# Isotope scattering of phonons in natural germanium

## Problem

A germanium layer of thickness $L$ = 10 µm in a chip stack conducts heat by phonons at $T$ = 300 K. Five isotopes share its lattice sites. Take the following masses and atom fractions as the given data for natural germanium.

| Isotope | Mass $m_i$ (amu) | Atom fraction $c_i$ |
|---|---|---|
| $^{70}$Ge | 69.924 | 0.205 |
| $^{72}$Ge | 71.922 | 0.274 |
| $^{73}$Ge | 72.923 | 0.078 |
| $^{74}$Ge | 73.921 | 0.365 |
| $^{76}$Ge | 75.921 | 0.078 |

The compiled elastic constants of germanium are $C_{11}$ = 129 GPa, $C_{12}$ = 48 GPa and $C_{44}$ = 67 GPa, and the compiled Debye temperature is $\Theta_D$ = 373 K (all listed by Råsander 2015, temperature not stated).

Two further inputs are assumed parameters of the model. The volume per atom is assumed to be $V_0$ = 0.023 nm³. All resistive scattering in the bulk other than isotope scattering is represented by a rate $B\omega^2$, with an assumed $B$ = 1.3 × 10⁻¹⁶ s at the given temperature. Results that rest on $V_0$ or $B$ are those of the model.

Use these premises:

1. The isotope rate is calculated for a harmonic lattice whose force constants do not depend on the isotope.
2. Each site is occupied independently of the others, by isotope $i$ with probability $c_i$.
3. The reference crystal, in which every atom has the mean mass, is an isotropic Debye solid. It has one longitudinal branch with $\omega=v_Lq$ and two transverse branches with $\omega=v_Tq$, where $q$ is the wave number. All atoms have the same amplitude in a mode, and all branches end at a common frequency $\omega_D$.
4. The relative mass differences are small, and the rate is taken to their lowest nonvanishing order with Fermi's golden rule.

**Tasks**

- (a) Derive the rate $1/\tau$ at which mass disorder scatters a phonon of angular frequency $\omega=2\pi f$.
- (b) Evaluate the strength of the disorder and the coefficient of the rate.
- (c) Find the lifetimes and mean free paths at 0.5, 1 and 2 THz, and the frequency at which the mean free path of each branch equals $L$.
- (d) Find the lifetime at 1 THz in enriched material with a fraction 0.99 of $^{74}$Ge, the rest being $^{72}$Ge.
- (e) Find by how much isotope scattering lowers the bulk thermal conductivity of the model.

## Solution

### (a) The scattering rate

Throughout, $\tau$ is the decay time of the excess phonon number in a mode, and hence of its excess energy. The crystal has $N$ atoms and volume $NV_0$. Both $N$ and $V_0$ refer to atoms, not to unit cells.

**The perturbation.** Define the mean mass, the relative deviation of the mass at site $j$, and the variance of that deviation:

$$\bar m=\sum_i c_im_i,\qquad \epsilon_j=\frac{m_j-\bar m}{\bar m},\qquad \Gamma=\sum_i c_i\left(1-\frac{m_i}{\bar m}\right)^2. \tag{1}$$

The index $i$ runs over isotopes and $j$ over sites. By premise 1 the disorder enters through the kinetic energy $\sum_j \mathbf p_j^2/2m_j$. To first order $1/m_j=(1-\epsilon_j)/\bar m$, so the Hamiltonian differs from that of the reference crystal by

$$H'=-\sum_j\epsilon_j\,\frac{\mathbf p_j^2}{2\bar m}. \tag{2}$$

Label a mode of the reference crystal by $\lambda$, which stands for its wave vector $\mathbf q$ and its branch. Let $\mathbf e_\lambda$ be its real unit polarization vector, and $a_\lambda^\dagger$ and $a_\lambda$ its creation and annihilation operators. The momentum of the atom at $\mathbf R_j$ is

$$\mathbf p_j=-\mathrm i\sum_\lambda\sqrt{\frac{\hbar\bar m\omega_\lambda}{2N}}\;\mathbf e_\lambda\left(a_\lambda e^{\mathrm i\mathbf q\cdot\mathbf R_j}-a_\lambda^\dagger e^{-\mathrm i\mathbf q\cdot\mathbf R_j}\right).$$

Insert this into Eq. (2). Terms that create or destroy two phonons cannot conserve energy and do not contribute to the rate at this order. The two cross terms of the square contribute equally, and they move a phonon from $\lambda$ to $\lambda'$ with the matrix element

$$M_{\lambda'\lambda}=-\frac{\hbar}{2}\sqrt{\omega\omega'}\,(\mathbf e\cdot\mathbf e')\,S,\qquad S=\frac1N\sum_j\epsilon_j\,e^{\mathrm i(\mathbf q-\mathbf q')\cdot\mathbf R_j}. \tag{3}$$

Primed quantities belong to the final mode.

**The average over the disorder.** Equation (1) gives $\langle\epsilon_j\rangle=0$ and $\langle\epsilon_j^2\rangle=\Gamma$. By premise 2, the product $\epsilon_j\epsilon_k$ averages to zero for two different sites. The double sum in $|S|^2$ therefore reduces to its $N$ diagonal terms:

$$\langle|S|^2\rangle=\frac{\Gamma}{N}.$$

The golden rule, written with a delta function of frequency, then gives the transition rate

$$W_{\lambda\lambda'}=\frac{2\pi}{\hbar^2}\langle|M_{\lambda'\lambda}|^2\rangle\,\delta(\omega-\omega')=\frac{\pi\Gamma}{2N}\,\omega^2(\mathbf e\cdot\mathbf e')^2\,\delta(\omega-\omega'). \tag{4}$$

**The occupation factors.** With occupations $n$ and $n'$, the net flow from $\lambda$ to $\lambda'$ is $W[n(n'+1)-n'(n+1)]=W(n-n')$. Modes of equal frequency have equal equilibrium occupations, so the deviations $\Delta n$ from equilibrium obey

$$\frac{d\,\Delta n_\lambda}{dt}=-\Delta n_\lambda\sum_{\lambda'}W_{\lambda\lambda'}+\sum_{\lambda'}W_{\lambda\lambda'}\,\Delta n_{\lambda'}.$$

The last sum vanishes when a single mode is excited. It also vanishes for the deviation that carries a heat current: that deviation changes sign under $\mathbf q'\to-\mathbf q'$, while Eq. (4) does not change. The lifetime and the transport relaxation time are thus the same quantity, $1/\tau=\sum_{\lambda'}W_{\lambda\lambda'}$, and it contains no occupation factor.

**The sum over final modes.** For each branch $s$, replace the sum over $\mathbf q'$ by $NV_0(2\pi)^{-3}\int q'^2\,dq'\,d\Omega'$. The radial integral is

$$\int_0^\infty q'^2\,\delta(\omega-v_sq')\,dq'=\frac{\omega^2}{v_s^3}.$$

Let $\theta$ be the angle between the initial polarization $\mathbf e$ and $\mathbf q'$. For the longitudinal final mode, $(\mathbf e\cdot\mathbf e')^2=\cos^2\theta$, whose integral over the solid angle is $4\pi/3$. The three final polarizations are orthonormal, so the two transverse ones together give $\sin^2\theta$, whose integral is $8\pi/3$. Collecting the factors,

$$\frac1\tau=\frac{\pi\Gamma\omega^2}{2}\,\frac{V_0\,\omega^2}{8\pi^3}\,\frac{4\pi}{3}\left(\frac1{v_L^3}+\frac2{v_T^3}\right).$$

Define the Debye mean speed $v$ by

$$\frac{3}{v^3}=\frac1{v_L^3}+\frac2{v_T^3}. \tag{5}$$

The result is the Rayleigh law

$$\boxed{\;\frac1\tau=A\omega^4,\qquad A=\frac{V_0\Gamma}{4\pi v^3}\;} \tag{6}$$

It holds under premises 1 to 4 for $\omega<\omega_D$. Two powers of $\omega$ come from the squared matrix element and two from the density of final states. The initial polarization has dropped out, so longitudinal and transverse phonons of equal frequency have the same rate. The speed in Eq. (6) is the mean (5) over the final branches, whichever branch the incident phonon belongs to.

### (b) Disorder strength and rate coefficient

The given composition has the mean mass $\bar m$ = 72.632 amu = 1.206 × 10⁻²⁵ kg. The terms of $\Gamma$ in Eq. (1) are:

| Isotope | $m_i/\bar m-1$ | $c_i(1-m_i/\bar m)^2$ | Share of $\Gamma$ (%) |
|---|---|---|---|
| $^{70}$Ge | −0.0373 | 2.85 × 10⁻⁴ | 48.5 |
| $^{72}$Ge | −0.00978 | 2.62 × 10⁻⁵ | 4.46 |
| $^{73}$Ge | 0.00401 | 1.25 × 10⁻⁶ | 0.213 |
| $^{74}$Ge | 0.0177 | 1.15 × 10⁻⁴ | 19.6 |
| $^{76}$Ge | 0.0453 | 1.60 × 10⁻⁴ | 27.2 |

Their sum is $\Gamma$ = **5.87 × 10⁻⁴**. Because the deviations enter squared, the lightest and the heaviest isotope together supply 75.8 % of $\Gamma$, although they make up 28.3 % of the atoms.

To define the isotropic model, we take the Voigt averages, in which the cubic stiffness tensor is averaged over all orientations. The longitudinal and shear stiffnesses are

$$C_L=\frac{3C_{11}+2C_{12}+4C_{44}}{5},\qquad C_T=\frac{C_{11}-C_{12}+3C_{44}}{5}.$$

Their values are $C_L$ = 150.2 GPa and $C_T$ = 56.4 GPa. The density and the sound speeds of the model follow:

- $\rho=\bar m/V_0$ = (1.206 × 10⁻²⁵ kg)/(2.30 × 10⁻²⁹ m³) = 5244 kg/m³
- $v_L=\sqrt{C_L/\rho}$ = 5352 m/s
- $v_T=\sqrt{C_T/\rho}$ = 3280 m/s

Equation (5) gives $v$ = 3620 m/s. The transverse term is 89.7 % of the sum in that equation, so this share of the scattering events ends in a transverse mode. Equation (6) gives

$A$ = (2.30 × 10⁻²⁹ m³)(5.87 × 10⁻⁴) / [4π (3620 m/s)³] = **2.27 × 10⁻⁴⁴ s³**.

The unit is m³/(m/s)³ = s³, which makes $A\omega^4$ a rate in s⁻¹.

**The coefficient in terms of the cutoff.** A branch has $\omega^2/(2\pi^2v_s^3)$ modes per unit volume and unit angular frequency. The three branches must hold three modes per atom:

$$\int_0^{\omega_D}\frac{3\omega^2}{2\pi^2v^3}\,d\omega=\frac3{V_0}\quad\Longrightarrow\quad\omega_D^3=\frac{6\pi^2v^3}{V_0}.$$

Eliminating $V_0/v^3$ from Eq. (6) gives

$$A=\frac{3\pi\Gamma}{2\omega_D^3},\qquad\frac1{\omega\tau}=\frac{3\pi}{2}\,\Gamma\left(\frac{\omega}{\omega_D}\right)^3. \tag{7}$$

The model has $\omega_D$ = 4.96 × 10¹³ s⁻¹, which corresponds to $f_D$ = 7.90 THz and to $\hbar\omega_D/k_B$ = 379 K. The ratio $1/(\omega\tau)$ is largest at the cutoff, where it is 0.00277. Every mode therefore oscillates many times before the disorder scatters it, as premise 4 requires.

Equation (7) also gives $A$ without the assumed volume. If the cutoff is set to $k_B\Theta_D/\hbar$ with the compiled Debye temperature, the coefficient is 2.38 × 10⁻⁴⁴ s³, or 1.05 times the value above. The remaining parts use the value from the elastic constants, so that rates and speeds belong to one model.

### (c) Lifetimes and mean free paths

At $f$ = 1 THz the angular frequency is $\omega$ = 6.28 × 10¹² s⁻¹, and

$1/\tau$ = (2.27 × 10⁻⁴⁴ s³)(6.28 × 10¹² s⁻¹)⁴ = 3.53 × 10⁷ s⁻¹.

A phonon travels at the speed of its own branch, so its mean free path against isotope scattering is $\Lambda_s=v_s\tau$.

| $f$ (THz) | $\tau$ (ns) | $\Lambda_L$ (µm) | $\Lambda_T$ (µm) |
|---|---|---|---|
| 0.5 | 453 | 2430 | 1490 |
| 1 | 28.3 | 152 | 92.9 |
| 2 | 1.77 | 9.47 | 5.81 |

Each doubling of the frequency divides the lifetime and the path by 16. Setting $v_s/(A\omega^4)=L$ gives the crossover frequency

$$f_s^*=\frac1{2\pi}\left(\frac{v_s}{AL}\right)^{1/4}. \tag{8}$$

For the 10 µm layer, $f_L^*$ = **1.97 THz** and $f_T^*$ = **1.75 THz**, both below the cutoff.

A phonon moving along the layer normal escapes isotope scattering over the full thickness with probability $\exp(-L/\Lambda_s)=\exp[-(f/f_s^*)^4]$. The disorder thus acts on the unscattered flux as a low-pass filter. By Eq. (8), the layer must be 16 times thinner to double the crossover frequency.

The frequency $f$ is varied in the plot, which shows the isotope mean free paths of both branches on a logarithmic scale for the natural composition and the assumed $V_0$ = 0.023 nm³. Both paths fall as $f^{-4}$, and because the branches share one lifetime, $\Lambda_L$ exceeds $\Lambda_T$ by the constant factor $v_L/v_T$ = 1.63. The curves cross the layer thickness $L$ = 10 µm at $f_T^*$ = 1.75 THz and $f_L^*$ = 1.97 THz, above which the path of that branch is shorter than the layer is thick.

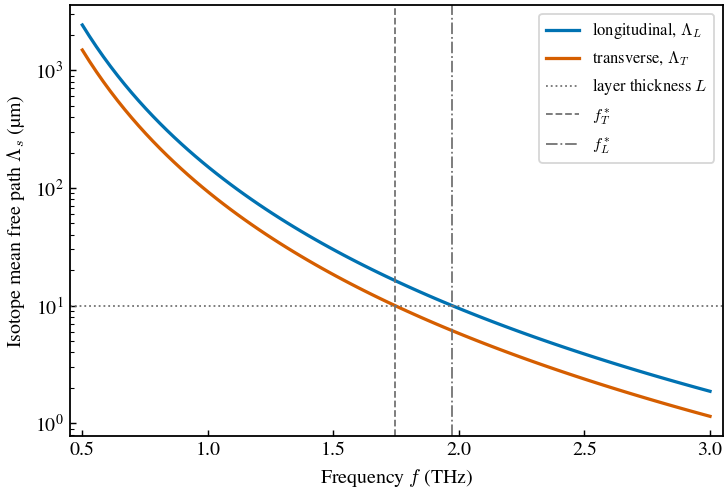

### (d) Enriched material

For two isotopes with fractions $c$ and $1-c$ and mass difference $\Delta m$, the masses deviate from their mean $\bar m_e$ by $(1-c)\Delta m$ and $-c\,\Delta m$. Equation (1) becomes

$$\Gamma_e=c(1-c)\left(\frac{\Delta m}{\bar m_e}\right)^2.$$

With $c$ = 0.99, $\Delta m$ = 1.999 amu and $\bar m_e$ = 73.901 amu, this gives $\Gamma_e$ = 7.24 × 10⁻⁶.

Enrichment changes the mean mass as well. At fixed stiffness and fixed $V_0$, every sound speed scales as $\bar m^{-1/2}$, so Eq. (6) gives

$$\frac{A_e}{A}=\frac{\Gamma_e}{\Gamma}\left(\frac{\bar m_e}{\bar m}\right)^{3/2}.$$

The ratio is 0.0127. The isotope lifetime at 1 THz rises from 28.3 ns to **2240 ns**, a factor of 79.0.

### (e) Effect on the thermal conductivity

A mode contributes the heat capacity $k_BF(x)$, the temperature derivative of its Bose–Einstein energy, where

$$x=\frac{\hbar\omega}{k_BT},\qquad F(x)=\left[\frac{x/2}{\sinh(x/2)}\right]^2.$$

In the relaxation-time approximation, the conductivity of an isotropic solid is the sum over modes, per unit volume, of one third of heat capacity times squared speed times relaxation time. With the mode density of part (b) and a total relaxation time $\tau_{\rm tot}$,

$$\kappa=\frac{k_B}{6\pi^2}\left(\frac1{v_L}+\frac2{v_T}\right)\int_0^{\omega_D}F(x)\,\omega^2\,\tau_{\rm tot}\,d\omega. \tag{9}$$

If isotope scattering acted alone, the integrand would approach $1/(A\omega^2)$ at low frequency, where $F\to1$, and the integral would diverge. A finite bulk conductivity therefore needs a second process that scatters the long waves. In the model this is the assumed rate $B\omega^2$. Treating the two processes as independent, we add their rates by Matthiessen's rule:

$$\frac1{\tau_{\rm tot}}=B\omega^2+A\omega^4.$$

With $y=\omega/\omega_D$ and $x_D=\hbar\omega_D/k_BT$, Eq. (9) becomes

$$\kappa=\kappa_*\,J(r),\qquad J(r)=\int_0^1\frac{F(x_Dy)}{1+ry^2}\,dy, \tag{10}$$

where

$$\kappa_*=\frac{k_B\omega_D}{6\pi^2B}\left(\frac1{v_L}+\frac2{v_T}\right),\qquad r=\frac{A\omega_D^2}{B}.$$

The unit of $\kappa_*$ is (J/K)(s⁻¹)(s⁻¹)(s/m) = W/(m K). The pure number $r$ is the ratio of the isotope rate to the other rate at the cutoff. The data give $\kappa_*$ = 70.9 W/(m K), $x_D$ = 1.26 and

$r$ = (2.27 × 10⁻⁴⁴ s³)(4.96 × 10¹³ s⁻¹)² / (1.3 × 10⁻¹⁶ s) = 0.429.

Let $\kappa_0$ be the conductivity of the reference crystal, which has the same mean mass and the same $B$ but $\Gamma=0$. In the classical limit $x_D\to0$ at fixed $r$, the weight $F$ is 1 and Eq. (10) integrates in closed form:

$$\frac{\kappa}{\kappa_0}=\frac{\arctan\sqrt r}{\sqrt r}.$$

For the present $r$ this ratio is 0.885. At 300 K, numerical integration with the full weight gives $J(0)$ = 0.958 and $J(r)$ = 0.851, whose ratio is 0.889.

The model conductivity is therefore $\kappa_0$ = 67.9 W/(m K) without mass disorder and $\kappa$ = **60.4 W/(m K)** with the five isotopes. For the assumed $V_0$ and $B$, isotope scattering lowers the bulk conductivity by **11.1 %**.